Stark quenching of metastable 2s hydrogen

A static electric field mixes the 2s state of a hydrogen atom, which cannot reach the ground state by emitting an electric-dipole photon, with the 2p states, which can. The 2s state thereby acquires a decay rate that the field controls. This loss is called Stark quenching. Its rate follows from three ingredients: the coupling produced by the field, the energy gaps between 2s and 2p, and the 2p decay rate.

1. Premises and conventions

SI units are used. The elementary charge is e > 0, the electron mass is mₑ, the Bohr radius is a₀, the fine-structure constant is α and the speed of light is c. A decay rate refers to a population, not to an amplitude, and a lifetime is the reciprocal of that rate.

Premise 1. The atom consists of an electron and a point nucleus of charge e and mass M. The reduced mass is μ = mₑM/(mₑ + M), and the length scale is a = a₀mₑ/μ = ħ/(αμc). The orbitals are those of the nonrelativistic Coulomb problem, with energies −α²μc²/(2n²). Nuclear spin, and with it hyperfine structure, is left out.

Premise 2. The n = 2 levels are split by the first-order Dirac fine structure, written with the mass μ. In addition, 2s₁/₂ lies above 2p₁/₂ by the Lamb shift L, a model parameter whose value is assumed in Section 8.

Premise 3. The field has strength F, points along z and is uniform across the atom. It adds the energy eFz, where z is the electron coordinate relative to the nucleus. Its matrix elements within n = 2 are kept, and those to other shells are left out. The atom sees no magnetic field.

Premise 4. Population is lost by electric-dipole emission to 1s, treated in the Weisskopf–Wigner approximation: a state with decay rate γ receives the imaginary energy −iħγ/2. The emission frequency is that of the unsplit levels. Two-photon emission, other radiative channels and collisions are left out.

Premise 5. The field is weak and, where it varies along the path of the atom, varies slowly. Sections 5 and 7 turn these two conditions into inequalities.

2. Coupling by the field

With ρ = r/a, the normalized radial functions are

R₁₀ = 2 a^(−3/2) exp(−ρ),
R₂₀ = a^(−3/2) (2 − ρ) exp(−ρ/2)/(2√2),
R₂₁ = a^(−3/2) ρ exp(−ρ/2)/(2√6).

The operator z = r cos θ is odd under inversion, so it has no matrix element between two s states or between two p states. It also conserves the orbital angular momentum along z and leaves the spin unchanged. It therefore connects the 2s orbital to the 2p orbital with mₗ = 0.

The angular functions of these two orbitals are Y₀₀ = 1/√(4π) and Y₁₀ = √(3/(4π)) cos θ, and the angular integral is

∫ Y₀₀ cos θ Y₁₀ dΩ = 1/√3.

For the radial part we use the fact that the integral of ρⁿ exp(−ρ) from 0 to ∞ equals n!:

∫ R₂₀ R₂₁ r³ dr = [a/(8√3)] ∫ (2 − ρ) ρ⁴ exp(−ρ) dρ = a (2·4! − 5!)/(8√3) = −3√3 a.

The product of the two parts is

⟨2s|z|2p, mₗ = 0⟩ = −3a.   (1)

The zero-field levels have definite total angular momentum j and projection m, so this element must be shared between j = 1/2 and j = 3/2. Write |mₗ, ↑⟩ and |mₗ, ↓⟩ for a 2p orbital with spin up or down. With Condon–Shortley phases and the orbital momentum coupled first, the Clebsch–Gordan coefficients for m = +1/2 give

|2p₁/₂⟩ = −√(1/3) |0, ↑⟩ + √(2/3) |1, ↓⟩,
|2p₃/₂⟩ = √(2/3) |0, ↑⟩ + √(1/3) |1, ↓⟩.

The 2s state with m = +1/2 has spin up and couples to the |0, ↑⟩ part of each. Let the index k = 1 denote 2p₁/₂ and k = 2 denote 2p₃/₂. Multiplying (1) by eF and by the coefficient of |0, ↑⟩ gives the couplings

V₁ = √3 eaF,   V₂ = −√6 eaF.   (2)

Their squares add up to (3eaF)², the square of the undivided coupling. For m = −1/2 the sign of V₁ is reversed and V₂ is unchanged. The rate derived below contains the squares of the couplings, so it is the same for both spin orientations. The 2p₃/₂ states with m = ±3/2 do not take part, because the field conserves m.

3. The energy gaps

The first-order fine-structure energy of a level (n, j) is

−[α⁴μc²/(2n⁴)] [n/(j + 1/2) − 3/4].

For n = 2 the term n/(j + 1/2) equals 2 for j = 1/2 and 1 for j = 3/2. Hence 2p₃/₂ lies above 2p₁/₂ by

S = α⁴μc²/32.   (3)

Define the gap Δₖ as the 2s energy minus the energy of level k. By Premise 2,

Δ₁ = L,   Δ₂ = L − S.   (4)

For 0 < L < S the 2s level lies between the two 2p levels, and the gaps have opposite signs.

4. The 2p decay rate

The electric-dipole rate for spontaneous emission at angular frequency ω is

γ = [4αω³/(3c²)] |⟨1s|r|initial⟩|²,

where r is here the position vector. For the 2s state the matrix element vanishes by parity, so under Premise 4 this state does not decay at zero field.

For the 2p orbital with mₗ = 0 the vector element points along z. The angular factor is again 1/√3, and the radial integral is

∫ R₁₀ R₂₁ r³ dr = (a/√6) ∫ ρ⁴ exp(−3ρ/2) dρ = (a/√6) 4! (2/3)⁵.

The squared matrix element is therefore (2¹⁵/3¹⁰) a². The photon, the Lyman-α photon, carries the energy difference between n = 2 and n = 1, which is ħω = (3/8) α²μc². Inserting these two results and a = ħ/(αμc) gives

γ = (2/3)⁸ α⁵μc²/ħ.   (5)

Emission summed over all directions and polarizations is invariant under rotations and does not act on the spin. All six 2p states, and any combination of them, thus share the rate γ and the lifetime τ(2p) = 1/γ.

5. Three coupled amplitudes

Let b₀ be the amplitude of 2s and b₁, b₂ those of the two 2p levels, all with the same m. Measure energies from the zero-field 2s level. Level k then has the complex energy −Dₖ, where

Dₖ = Δₖ + iħγ/2.

The Schrödinger equation becomes

iħ db₀/dt = V₁b₁ + V₂b₂,
iħ dbₖ/dt = Vₖb₀ − Dₖbₖ   (k = 1, 2).   (6)

To find how the total population N = |b₀|² + |b₁|² + |b₂|² changes, multiply each equation by the conjugate of its amplitude, take the imaginary part and add. The coupling terms cancel in pairs, leaving

dN/dt = −γ (|b₁|² + |b₂|²).   (7)

The field transfers population within n = 2, and the 2p part of the state radiates it away.

For a constant field, seek a mode in which all three amplitudes vary as exp(−iEt/ħ) with a complex energy E. Its population varies as exp(−Γt), with

Γ = −(2/ħ) Im E.   (8)

The second line of (6) gives bₖ = Vₖb₀/(E + Dₖ). Substituting this in the first line and dividing by b₀ yields

E = Σₖ Vₖ²/(E + Dₖ).   (9)

Cleared of denominators, this is a cubic equation. As F goes to zero, two of its roots tend to −D₁ and −D₂ and describe 2p modes that decay at the rate γ. The third root tends to zero and describes the perturbed 2s state.

For that root, expand 1/(E + Dₖ) = 1/Dₖ − E/Dₖ² + … and define

A = Σₖ Vₖ²/Dₖ,   B = Σₖ Vₖ²/Dₖ².

Equation (9) then reads E = A − EB + …, where A and B are both proportional to F². One iteration gives

E = A − AB + terms of order F⁶.   (10)

The expansion requires |E| to be small compared with both |Dₖ|. Let D be the smaller of |D₁| and |D₂|, and put η = 3eaF/D. Since V₁² + V₂² = (3eaF)², we have |A| ≤ η²D and |B| ≤ η². The weak-field condition of Premise 5 is therefore

η² ≪ 1.   (11)

6. The quenching rate

The imaginary part of 1/Dₖ is −(ħγ/2)/(Δₖ² + ħ²γ²/4). Putting E = A in (8) gives the rate to order F²:

Γ = γ Σₖ Vₖ²/(Δₖ² + ħ²γ²/4).   (12)

This agrees with the population balance (7). To lowest order the population of level k, relative to that of 2s, is |bₖ/b₀|² = Vₖ²/|Dₖ|², and each such admixture radiates at the rate γ. The two levels add to the loss although their gaps have opposite signs.

Now insert the couplings (2) and the gaps (4), and collect the atomic quantities in a characteristic field F₀:

1/F₀² = (ea)² [3/(L² + ħ²γ²/4) + 6/((S − L)² + ħ²γ²/4)].   (13)

The rate and the lifetime of the 2s state become

Γ = γ (F/F₀)²,   τ(2s) = τ(2p) (F₀/F)².   (14)

These results hold under Premises 1 to 4 and condition (11). Doubling the field divides the lifetime by four, and reversing the field leaves it unchanged. Because (F/F₀)² ≤ η², the range of validity lies at fields well below F₀. The field F₀ thus sets the scale of the law and is itself outside that range.

The term −AB in (10) supplies the next contribution to the rate,

δΓ = (2/ħ) Im(AB).   (15)

It is proportional to F⁴, so the relative correction δΓ/Γ grows as F².

7. Passage through a field region

An atom in a beam sees a field that rises and falls in time. Take the direction of the field as fixed, and let the atom start in 2s outside the field, with b₁ = b₂ = 0. Write fₖ(t) = Vₖ(t)b₀(t). The second line of (6) has the solution

bₖ(t) = −(i/ħ) ∫ fₖ(t′) exp[iDₖ(t − t′)/ħ] dt′,

where the integral runs over all earlier times t′. For a smooth onset of the field, repeated integration by parts gives

bₖ = fₖ/Dₖ − (iħ/Dₖ²) dfₖ/dt + ….

The factor b₀ in fₖ changes at the relative rate |A|/ħ, which is small compared with D/ħ by (11). If the field changes over a time T, the second term is small compared with the first when

ħ/(DT) ≪ 1.   (16)

This is the slow-variation condition of Premise 5. Keeping the first term, the first line of (6) becomes iħ db₀/dt = A(t)b₀. It follows that d|b₀|²/dt = −Γ(t)|b₀|², with Γ given by (14) at the instantaneous field.

Let the atom move along x at a constant nonrelativistic speed v, so that dt = dx/v. Denote the peak field by Fₘ and define the effective length ℓ by ∫ F² dx = Fₘ²ℓ. The fraction of atoms that leave the field region in 2s is

P = exp[−(γℓ/v)(Fₘ/F₀)²].   (17)

By Premise 4, each of the other atoms has emitted one Lyman-α photon and is in the ground state. Solving (17) for the field gives the peak field that leaves a chosen fraction P:

Fₘ = F₀ √[v ln(1/P)/(γℓ)].   (18)

8. Numerical illustration: a D(2s) beam

A beam of deuterium atoms in 2s, each of mass 2.014 amu and kinetic energy 100 eV, passes between two electrodes. The peak field is 20 V/cm, the effective length is 10 cm, and the field rises and falls smoothly over 5 mm at each end. The nuclear mass M is taken as the atomic mass minus mₑ. For the Lamb shift we assume the round value L/h = 1.0 GHz, where h = 2πħ. The characteristic field, the 2s lifetime and the surviving fractions below are results of this model atom.

Equations (3) and (5) give

S/h = 10.95 GHz,
γ = 6.27 × 10⁸ s⁻¹,
τ(2p) = 1.60 ns.

The half-width in the denominators of (13) is ħγ/(2h) = 49.9 MHz, and the emitted light has the wavelength 121.5 nm. Equation (13) gives F₀ = 447 V/cm, so that

τ(2s) = 1.60 ns × (447 V/cm / F)².

The 2p₃/₂ level has twice the squared coupling of 2p₁/₂, but its larger gap limits its share of the rate to 2.0 %. A second assumed value, L/h = 1.1 GHz, would give F₀ = 491 V/cm, so F₀ changes nearly in proportion to the assumed Lamb shift. The remaining numbers use the first value.

At the peak field the couplings are |V₁|/h = 44.3 MHz and |V₂|/h = 62.7 MHz. The weak-field parameter is η² = 0.0059, which satisfies (11). Equation (14) gives

Γ = 1.254 × 10⁶ s⁻¹,   τ(2s) = 798 ns.

The correction (15) lowers this rate by 0.50 %. Solving the three equations (6) numerically at this constant field, and reading off the decay of |b₀|² after the two fast modes have died out, gives 1.247 × 10⁶ s⁻¹, in agreement with the corrected rate.

The atoms travel at v = 9.79 × 10⁴ m/s and cross each edge of the field in T = 51.1 ns. Then ħ/(DT) = 0.0031, which satisfies (16). The effective time in the field is ℓ/v = 1022 ns, and (17) leaves 28 % of the atoms in 2s.

Equation (18) gives the field limits for these electrodes. To keep 99 % of the atoms in 2s, the peak field must not exceed 1.8 V/cm. To reduce the 2s fraction to 1 %, it must reach 38 V/cm, where η² = 0.021 still satisfies the weak-field condition.

The weak-field law (14) is compared in the figure with the rate obtained by solving (6) numerically at each constant field F, for deuterium with L/h = 1.0 GHz. The two agree closely over the whole range between the field limits of 1.8 and 38 V/cm. As F approaches F₀ = 447 V/cm, where (14) would give Γ = γ, condition (11) fails and the numerical rate falls well below the F² law.

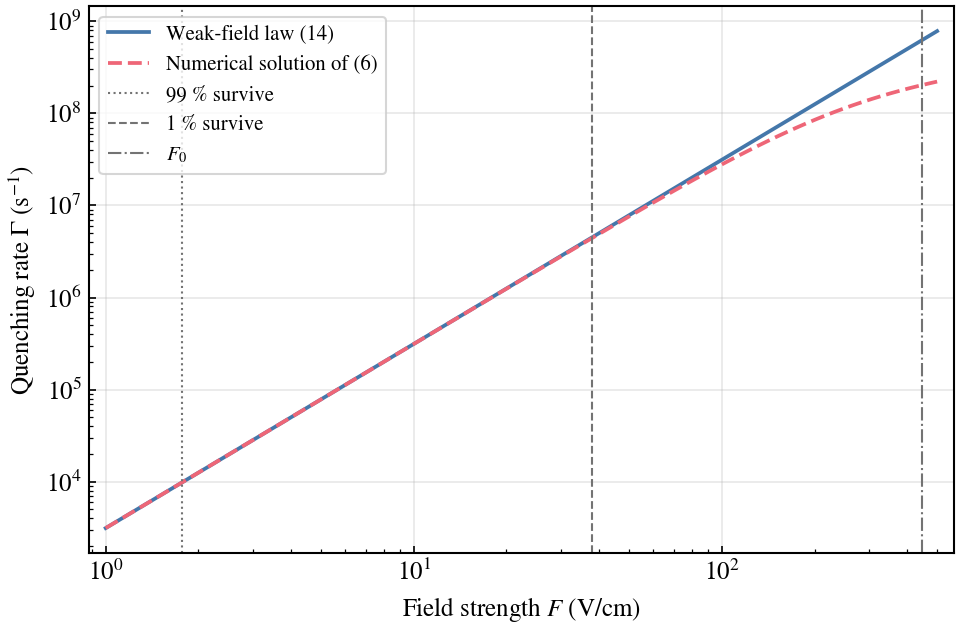

